Adiabatic free-energy dynamics and temperature-accelerated molecular dynamics

Problem

An auxiliary variable z is tied by a spring of stiffness k to collective variables ξ(x) of a set of atoms. The atoms are held at temperature T. The variable z is slow and is held at a temperature T_s.

(a) Find the mean force on a fixed z.
(b) Derive the equation of motion of a slow z.
(c) Find its stationary density p(z).
(d) Show how the free energy F at temperature T follows from p(z) as k grows.
(e) Find how barrier crossing depends on T_s.
(f) Solve a harmonic model at finite slowness and compare it with (c).
(g) Apply the results to the torsions of a model of hexane at T_s = 1000 K.

Premises and conventions

Write θ = k_B T and θ_s = k_B T_s, where k_B is Boltzmann's constant; k without a subscript is the spring stiffness. Angles are in radians. Free energies are defined up to an additive constant. All densities are periodic in angles and decay at infinity in the other variables, so that integration by parts leaves no surface terms.

P1. The atoms are classical, with Cartesian coordinates x_i, velocities v_i, masses m_i and a smooth confining potential V(x). There are d smooth collective variables ξ = (ξ_1, …, ξ_d). Their free energy at temperature T is defined by

exp[−F(s)/θ] = ∫ exp[−V(x)/θ] δ(ξ(x) − s) dx.  (1)

The left side is taken to be positive and smooth, with bounded derivatives.

P2. The extended system has the potential

U(x,z) = V(x) + S(ξ(x) − z).  (2)

The spring energy S(u) is a sum over the d components of u. Each contributes k u_a²/2 if ξ_a ranges over the real line, and k(1 − cos u_a) if ξ_a is an angle. Both forms have curvature k at u_a = 0. The force on z is f = −∇_z U.

P3. The atoms obey Langevin equations at temperature T, with friction coefficients ζ_i:

dx_i/dt = v_i,  m_i dv_i/dt = −∂U/∂x_i − ζ_i v_i + √(2ζ_i θ) η_i.  (3)

The variable z has its own bath at T_s and a friction coefficient Γ. It either has a mass M or is overdamped:

M d²z/dt² = f − Γ dz/dt + √(2Γθ_s) η,  (4a)

Γ dz/dt = f + √(2Γθ_s) η.  (4b)

All noise components are independent Gaussian white noises of zero mean and correlation δ(t − t′). We call (4a) with large M adiabatic free-energy dynamics (AFED), and (4b) with large Γ temperature-accelerated molecular dynamics (TAMD).

P4. Slowness means M = M_0/ε² and Γ = Γ_0/ε, with ε → 0 at fixed M_0, Γ_0 and k. On the slow time scale τ = εt the joint probability density is assumed to have an expansion in powers of ε. The limit k → ∞ is taken after the limit ε → 0.

P5. At every fixed z the dynamics (3) has a unique stationary density and relaxes to it in a time that is bounded uniformly in z. This premise covers all atomic coordinates, including those that are not among the ξ.

Solution

(a) Mean force at fixed z

At fixed z the Fokker–Planck equation of (3) is ∂ρ/∂t = L_0 ρ, with

L_0 ρ = Σ_i { −v_i ∂ρ/∂x_i + (1/m_i)(∂U/∂x_i) ∂ρ/∂v_i + (ζ_i/m_i) ∂/∂v_i [v_i ρ + (θ/m_i) ∂ρ/∂v_i] }.  (5)

Try ρ ∝ exp(−E/θ) with E = Σ_i m_i v_i²/2 + U. Then ∂ρ/∂x_i = −(∂U/∂x_i)ρ/θ and ∂ρ/∂v_i = −m_i v_i ρ/θ. The first two terms of (5) cancel and the square bracket vanishes. By P5 this is the stationary density.

To normalise it, define

exp[−A_k(z;T)/θ] = (1/C) ∫ exp[−U(x,z)/θ] dx,  C = ∫ exp[−S(u)/θ] du.  (6)

The constant C does not depend on z. With Φ(v) the normalised Maxwell density at T, the conditional density of the atoms is

g(x,v|z) = Φ(v) exp{−[U(x,z) − A_k(z;T)]/θ}/C.  (7)

Differentiate the logarithm of (6) with respect to z and multiply by θ:

−∇A_k = ∫ (−∇_z U) exp(−U/θ) dx / ∫ exp(−U/θ) dx = ∫ f g dx dv.  (8)

The mean force is thus minus the gradient of A_k. Definition (6) contains T and k but neither T_s, M nor Γ.

(b) Averaging over the atoms

Step 1: scale the equations for z. In the inertial case put w = M_0 dz/dτ. Then dz/dt = εw/M_0 and dw/dt = εM d²z/dt², so that (4a) becomes

dw/dt = ε(f − Γ_0 w/M_0) + √(2εΓ_0 θ_s) η.

In the overdamped case (4b) becomes

dz/dt = εf/Γ_0 + √(2εθ_s/Γ_0) η.

In both cases the drift and the diffusion coefficient are proportional to ε. The joint density therefore obeys ∂ρ/∂t = L_0 ρ + εL_1 ρ, where respectively

L_1 ρ = −∇_z·(wρ/M_0) − ∇_w·[(f − Γ_0 w/M_0)ρ − Γ_0 θ_s ∇_w ρ],  (9a)

L_1 ρ = (1/Γ_0) ∇_z·(−fρ + θ_s ∇_z ρ).  (9b)

Step 2: expand. Put ∂/∂t = ε ∂/∂τ and ρ = ρ_0 + ερ_1 + …, as P4 allows. Equal powers of ε give

L_0 ρ_0 = 0,  ∂ρ_0/∂τ = L_0 ρ_1 + L_1 ρ_0.  (10)

The operator L_0 contains no derivative with respect to z or w. By part (a) the first equation therefore has the solution ρ_0 = g(x,v|z) P, where P is a function of the slow variables and τ. Since g integrates to 1, P is the marginal density of the slow variables.

Step 3: integrate the second equation of (10) over x and v. The term L_0 ρ_1 is a divergence in (x,v), so its integral is zero. In L_1 ρ_0 the derivatives with respect to z and w can be taken outside the integral. Inside there remain ∫ g dx dv = 1 and ∫ f g dx dv = −∇A_k, by (8). Hence

∂P/∂τ = −(w/M_0)·∇_z P + ∇A_k·∇_w P + Γ_0 ∇_w·(wP/M_0 + θ_s ∇_w P),  (11a)

∂P/∂τ = (1/Γ_0) ∇_z·(P ∇A_k + θ_s ∇_z P).  (11b)

Step 4: return to the original time. The operators in (11) are those of (9) with f replaced by −∇A_k. They therefore belong to the Langevin equations

M d²z/dt² = −∇A_k(z;T) − Γ dz/dt + √(2Γθ_s) η,  (12a)

Γ dz/dt = −∇A_k(z;T) + √(2Γθ_s) η.  (12b)

The slow variable moves on the surface A_k that belongs to the temperature T of the atoms, while its noise belongs to T_s.

(c) Stationary density

Assume that exp(−A_k/θ_s) is integrable. In (11b) the bracket vanishes for P_eq ∝ exp(−A_k/θ_s). In (11a) take P_eq ∝ exp{−[A_k + w²/(2M_0)]/θ_s}. The first two terms are then +(w·∇A_k)P_eq/(M_0 θ_s) and its negative, and the last bracket vanishes.

To show uniqueness, write any stationary solution as P = P_eq h, multiply the stationary equation by h and integrate by parts. Equation (11b) gives ∫ P_eq |∇_z h|² dz = 0, so h is constant. In (11a) the first two terms, multiplied by h, form a divergence and drop out, which leaves ∫ P_eq |∇_w h|² dz dw = 0. Thus h does not depend on w. The stationary equation then reduces to w·∇_z h = 0 for all w, so h is again constant.

Integration over w contributes a constant factor. Both schemes therefore give

p(z) ∝ exp[−A_k(z;T)/θ_s],  A_k(z;T) = −k_B T_s ln p(z) + const.  (13)

Two consequences follow. First, p(z) raised to the power T_s/T is proportional to exp(−A_k/θ), the density that z has when both baths are at T.

Second, by (7) and (13) the joint density of x and z is proportional to exp(−U/θ + A_k/θ − A_k/θ_s). Weight each configuration with p(z) raised to the power T_s/T − 1. This weight is proportional to exp(−A_k/θ + A_k/θ_s), so the weighted density is proportional to exp(−U/θ). Its integral over z is C exp(−V/θ). The weighted averages of functions of x are therefore the canonical averages at T, for every k.

(d) The stiff spring

Insert 1 = ∫ δ(ξ(x) − s) ds into (6), do the integral over x by (1), and put s = z + u:

exp[−A_k(z;T)/θ] = ∫ K(u) exp[−F(z + u)/θ] du,  K(u) = exp[−S(u)/θ]/C.  (14)

The Boltzmann factor of A_k is that of F smoothed with the normalised kernel K.

The kernel is a product of even functions of the components u_a, so all moments that are odd in a component vanish. For the quadratic spring it is Gaussian, with ⟨u_a²⟩ = θ/k and ⟨u_a⁴⟩ = 3θ²/k². For the angular spring put u_a = y√(θ/k). The exponent becomes −y²/2 + θy⁴/(24k) − …, so that ⟨u_a²⟩ = θ/k + O(k⁻²) and ⟨u_a⁴⟩ = O(k⁻²).

Let B = exp(−F/θ) and expand B(z + u) to third order in u. By P1 the remainder is bounded by a constant times |u|⁴. Averaging with K gives

exp(−A_k/θ) = B + (θ/2k) ∇²B + O(k⁻²),

where θ/2k stands for θ/(2k). Two differentiations give ∇²B = B(|∇F|²/θ² − ∇²F/θ). Take the logarithm and multiply by −θ:

A_k(z;T) = F(z) + [θ ∇²F − |∇F|²]/(2k) + O(k⁻²).  (15)

Thus A_k tends to F at every z. Combined with (13), this gives for any two points z and z′

F(z) − F(z′) = −k_B T_s lim(k→∞) ln[p(z)/p(z′)].  (16)

In short, F(z) = −k_B T_s ln p(z) + const in the stiff-spring limit. The factor before the logarithm contains T_s, yet F is the free energy (1) at T. The result holds under P1 to P5 and the integrability of exp(−A_k/θ_s) assumed in (c), with the limits in the order stated in P4.

(e) Barrier crossing

Take d = 1 and write A for A_k. Let A fall from a reflecting boundary z_L to a minimum z_0, rise to a maximum z_1, and fall again to a target point z_2. Put ΔA = A(z_1) − A(z_0), κ_0 = A″(z_0) and κ_1 = −A″(z_1), and let both curvatures be positive.

Large friction. The mean first-passage time t_m(z) to z_2 under (12b) obeys the backward equation

(θ_s t_m″ − A′ t_m′)/Γ = −1,  t_m′(z_L) = 0,  t_m(z_2) = 0.

Multiplication by (Γ/θ_s) exp(−A/θ_s) turns it into

[exp(−A/θ_s) t_m′]′ = −(Γ/θ_s) exp(−A/θ_s).

Integrate once from z_L and once more up to z_2, using the two boundary conditions:

t_m(z_0) = (Γ/θ_s) ∫[z_0, z_2] dy exp[A(y)/θ_s] ∫[z_L, y] ds exp[−A(s)/θ_s].  (17)

For ΔA ≫ θ_s apply Laplace's method. The exponent A(y) − A(s) is largest at y = z_1, s = z_0. The Gaussian integrals about that point give √(2πθ_s/κ_1) and √(2πθ_s/κ_0), so

t_m ≈ [2πΓ/√(κ_0 κ_1)] exp(ΔA/θ_s).  (18)

Large mass. In the stationary state of (12a) the velocity dz/dt is Gaussian with variance θ_s/M and is independent of z. The flux through z_1 in the positive direction is p(z_1) times the integral of the velocity over the positive half of this Gaussian, which is √(θ_s/(2πM)). Divide by the probability of the well, which Laplace's method gives as p(z_0)√(2πθ_s/κ_0). The frequency of outward crossings is

ν ≈ (1/2π) √(κ_0/M) exp(−ΔA/θ_s).  (19)

This counts every outward passage, including those that turn back, so it is an upper bound on the rate of completed transitions.

The barrier. At a stationary point of F the gradient term of (15) vanishes. The stationary points of A are displaced from those of F by O(1/k), which changes the values of A there by O(k⁻²). With ΔF the barrier of F,

ΔA = ΔF − θ(κ_0 + κ_1)/(2k) + O(k⁻²),  (20)

where to this order the curvatures may be taken from F. A finite spring thus lowers the barrier at first order. As k → ∞, both 1/t_m and ν scale as exp[−ΔF/(k_B T_s)] for ΔF ≫ k_B T_s.

The gain. As a reference, let ξ itself diffuse on F at temperature T, with friction coefficient γ and no spring. Its passage time t_ref is given by (17) and (18) with Γ, θ_s and A replaced by γ, θ and F. For a stiff spring, and a barrier high compared with both θ and θ_s, the curvatures cancel in the ratio:

G = t_ref/t_m ≈ (γ/Γ) exp[ΔF(1/θ − 1/θ_s)].  (21)

The exponential factor gained by heating z is multiplied by the factor γ/Γ that comes from slowing it.

(f) A harmonic model at finite slowness

Let F = κξ²/2, take the quadratic spring, and let ξ be overdamped with friction coefficient γ:

γ dξ/dt = −(κ + k)ξ + kz + √(2γθ) η_1,

Γ dz/dt = −k(z − ξ) + √(2Γθ_s) η_2.

Completing the square in (14) gives

A_k = κk z²/[2(κ + k)] + (θ/2) ln(1 + κ/k).

Its term of order 1/k is (θκ − κ²z²)/(2k), in agreement with (15). Equation (13) then predicts ⟨z²⟩ = θ_s(1/κ + 1/k).

Now solve the model without averaging. Put X = ⟨ξ²⟩, Y = ⟨ξz⟩ and Z = ⟨z²⟩. By Itô's rule, with independent noises, the time derivatives of X, Z and Y vanish when

(κ + k)X − kY = θ,

k(Z − Y) = θ_s,

kZ − (κ + k)Y + (γ/Γ)k(X − Y) = 0.

The first equation gives X − Y = (θ − κY)/(κ + k), and the second gives kZ = θ_s + kY. With q = (γ/Γ)k/(κ + k), the third becomes θ_s − κY + q(θ − κY) = 0. Hence κY = (θ_s + qθ)/(1 + q), and

Z = θ_s(1/κ + 1/k) − [q/(1 + q)](θ_s − θ)/κ.  (22)

The first term is the prediction of (13). For T_s > T the variance falls short of it by the fraction

D = [q/(1 + q)] (1 − T/T_s) k/(κ + k).  (23)

D tends to zero as γ/Γ → 0, which confirms the averaging for this model. As k → ∞ at fixed γ/Γ, however, D tends to (1 − T/T_s)γ/(γ + Γ). A stiff spring therefore does not replace the condition that z be slow.

(g) Torsions of a model of hexane

The model. Represent hexane by a chain of six beads, one for each carbon atom with its hydrogens. The collective variables are the three torsion angles φ_1, φ_2, φ_3, each measured from the trans position. Energies are per mole, so the gas constant R replaces k_B.

Assume that V is a sum of a term confining the first bead, terms in the bond lengths, terms in the bond angles that keep adjacent bonds from becoming collinear, and one term for each torsion,

W(φ) = c_1(1 − cos φ) + c_3(1 − cos 3φ).

There are no other interactions. The assumed parameters are c_1 = 2 kJ/mol, c_3 = 6 kJ/mol, an angular spring with k = 1000 kJ/mol, and friction coefficients γ = 10 kJ ps/mol and Γ = 100 kJ ps/mol. All results below are those of this model. At T = 300 K and T_s = 1000 K, θ = 2.49 kJ/mol and θ_s = 8.31 kJ/mol.

The free energy. Place each bead from the fourth onward in spherical coordinates about the preceding bond, with bond length b, bond angle α and torsion φ. Its volume element is b² sin α db dα dφ, which does not depend on φ. The remaining integrals in (1) then give a constant, and

F = W(φ_1) + W(φ_2) + W(φ_3).

The kernel in (14) factorises as well, so A_k is a sum of three equal functions of one variable. Equation (12b) separates into three independent motions, and part (e) applies to each.

Since W′ = sin φ [c_1 + 3c_3(4cos²φ − 1)], the stationary points are the trans minimum at 0, the cis maximum at π, and the angles with

cos φ = ±(1/2)√(1 − c_1/(3c_3)).

The upper sign gives the barriers at ±φ_b, with φ_b = 61.9°. The lower sign gives the gauche minima at ±φ_g, with φ_g = 118.1°. The barrier seen from trans is ΔF = W(φ_b) = 13.03 kJ/mol. From W″ = c_1 cos φ + 9c_3 cos 3φ, the curvatures are κ_0 = 56 kJ/mol at trans and κ_1 = 52.8 kJ/mol at the barrier.

The recovered profile. The kernel has the width √(θ/k) = 2.86°. By (13), the quantity −θ_s ln[p(z)/p(0)] for one torsion equals A_k(z) − A_k(0). It is listed below in kJ/mol, computed by quadrature of (14) and from the first-order formula (15), beside the limit W.

Point | W | quadrature | first order
barrier | 13.028 | 12.893 | 12.893
gauche | 2.972 | 2.968 | 2.968
cis | 16.000 | 15.861 | 15.860

The spring lowers the profile at the barrier by 0.135 kJ/mol. Equation (20) gives 0.136 kJ/mol, which agrees to within 2 percent.

The angle z runs from trans to cis in the figure, which shows the recovered profile A_k(z) − A_k(0) from quadrature of (14) at T = 300 K, for the assumed k = 1000 kJ/mol and for softer springs of 100 and 25 kJ/mol. A soft spring lowers both maxima and changes the gauche minimum much less. As k grows the profile approaches the free energy W, and at the assumed stiffness the two nearly coincide.

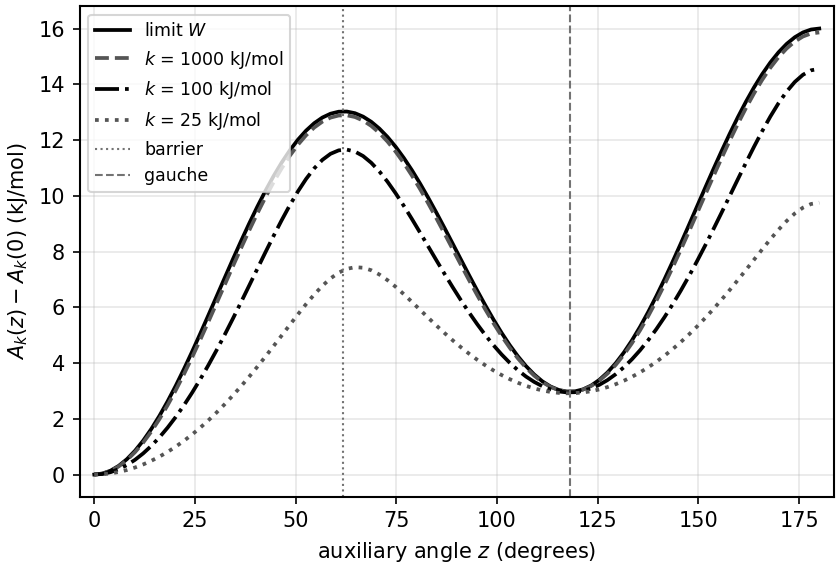

Populations. From here to the passage times take the stiff-spring limit, A_k = W for each torsion. The trans fraction is the integral of the normalised density over |z| < φ_b. For the sampled density p ∝ exp(−W/θ_s) it is 0.412. Raising p to the power T_s/T and normalising again gives the fraction at T, which is 0.613. The three torsions are independent, so the all-trans probability is the cube of the fraction: 0.0702 in the sampled density and 0.230 at T.

Passage times. Consider the passage from trans to either gauche minimum. By symmetry t_m′(0) = 0, so (17) applies with z_L = z_0 = 0 and z_2 = φ_g. The inner Gaussian integral is then halved, and the prefactor of (18) becomes πΓ/√(κ_0 κ_1).

The reduced barriers are ΔF/θ = 5.22 and ΔF/θ_s = 1.57. The second is less than 2, so the times are computed from the integral (17), with the high-barrier values in brackets:

reference at T: t_ref = 123 ps (107 ps),

averaged motion at T_s: t_m = 37.8 ps (27.7 ps).

At equal friction, heating shortens the passage time by a factor of 32.7, to be compared with the exponential factor 38.7 in (21). With γ/Γ = 0.10, the net gain is G = 3.27. For the same friction ratio and the assumed k, the harmonic model (23) with κ = κ_0 puts the variance of z in the trans well 5.7 percent below its adiabatic value.